Restarted oxidation: why plotting x against t/x gives the wrong A and B

The first attempt below is wrong: it ignores the oxide present at the restart.

Model and data

Assume a planar oxide at constant temperature, a fixed oxidant concentration c at its outer surface, steady diffusion with one diffusivity D in old and new oxide, and a first-order interface reaction with rate constant k. With N oxidant molecules consumed per unit oxide volume, diffusion and reaction in series give N dx/dt = c/(x/D + 1/k), or

dx/dt = B/(2x + A), with A = 2D/k and B = 2Dc/N. (1)

Here x is the total thickness and t the time since the restart.

Take a steam series at 1100 °C restarted from xᵢ = 200 nm. The noise-free readings below follow from (1) with assumed values A = 100 nm and B = 140 nm²/s, so all results are the model's.

Run | t (s) | x (nm) | t/x (s/nm) | t/(x − xᵢ) (s/nm)
1 | 900 | 384.2 | 2.343 | 4.887
2 | 1800 | 510.8 | 3.524 | 5.791
3 | 3600 | 702.7 | 5.123 | 7.162
4 | 7200 | 984.6 | 7.312 | 9.176

The wrong attempt

Integrate (1) to get

x² + Ax = Bt. (2, wrong here)

Divide by x to get x = B(t/x) − A, plot x against t/x, and read the slope as B and the intercept as −A. The line through runs 1 and 4 gives the wrong values B′ = 121 nm²/s and A′ = −101 nm.

The symptom

A′ is negative, although A = 2D/k is a ratio of positive quantities. The plot also bends: the slopes between neighbouring runs are 107, 120 and 129 nm²/s, whereas (2) demands a single slope.

The faulty line

Equation (2) takes the lower limit of integration as x = 0 at t = 0. These runs start at x = xᵢ.

The mended derivation

Integrating (2x + A) dx = B dt from xᵢ gives

x² + Ax − Q = Bt, with Q = xᵢ² + Axᵢ. (3)

The left side factors as (x − xᵢ)(x + xᵢ + A). For t > 0, divide by x − xᵢ:

x + xᵢ = B t/(x − xᵢ) − A. (4)

Under the premises of (1), x + xᵢ against t/(x − xᵢ) is a straight line with slope B and intercept −A. The known xᵢ removes any need to fit the time shift τ = Q/B.

Runs 1 and 4 now return B = 140 nm²/s and A = 100 nm, and every neighbouring pair gives the same slope.

How do the same four runs look when plotted both ways? With xᵢ = 200 nm, A = 100 nm and B = 140 nm²/s held fixed, x + xᵢ against t/(x − xᵢ) is straight and meets the vertical axis at −A, whereas x against t/x starts from xᵢ and bends. The line through runs 1 and 4 of the bent curve is too shallow and has the positive intercept −A′ = 101 nm, hence the negative A′.

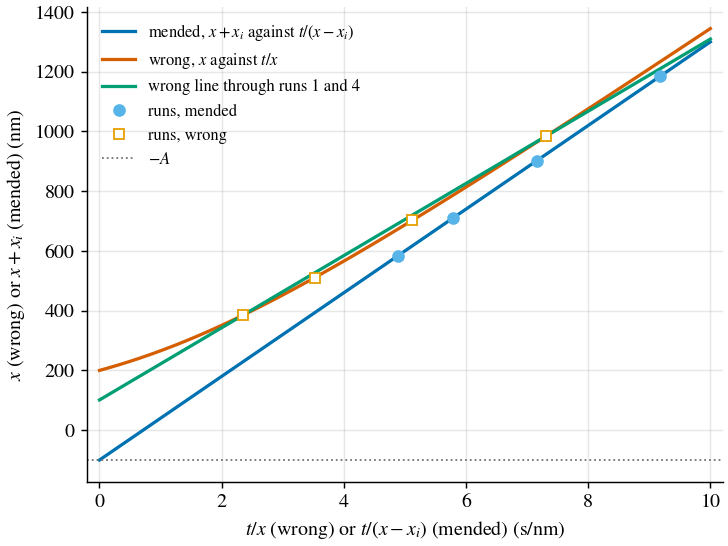

Size of the error

By (3), the wrong abscissa is t/x = (x + A − Q/x)/B. The line through two readings x₁ and x₄ therefore has

B′ = B/[1 + Q/(x₁x₄)],

A′ = [A − Q(1/x₁ + 1/x₄)]/[1 + Q/(x₁x₄)].

For xᵢ > 0 the slope is too low, and it rises toward B for thicker pairs, which explains the bend. A′ is negative when Q(1/x₁ + 1/x₄) exceeds A.

Here Q = 60000 nm², and that term is 217 nm against A = 100 nm. The slip makes B too low by 13.7 % and A too low by 201 nm, reversing its sign.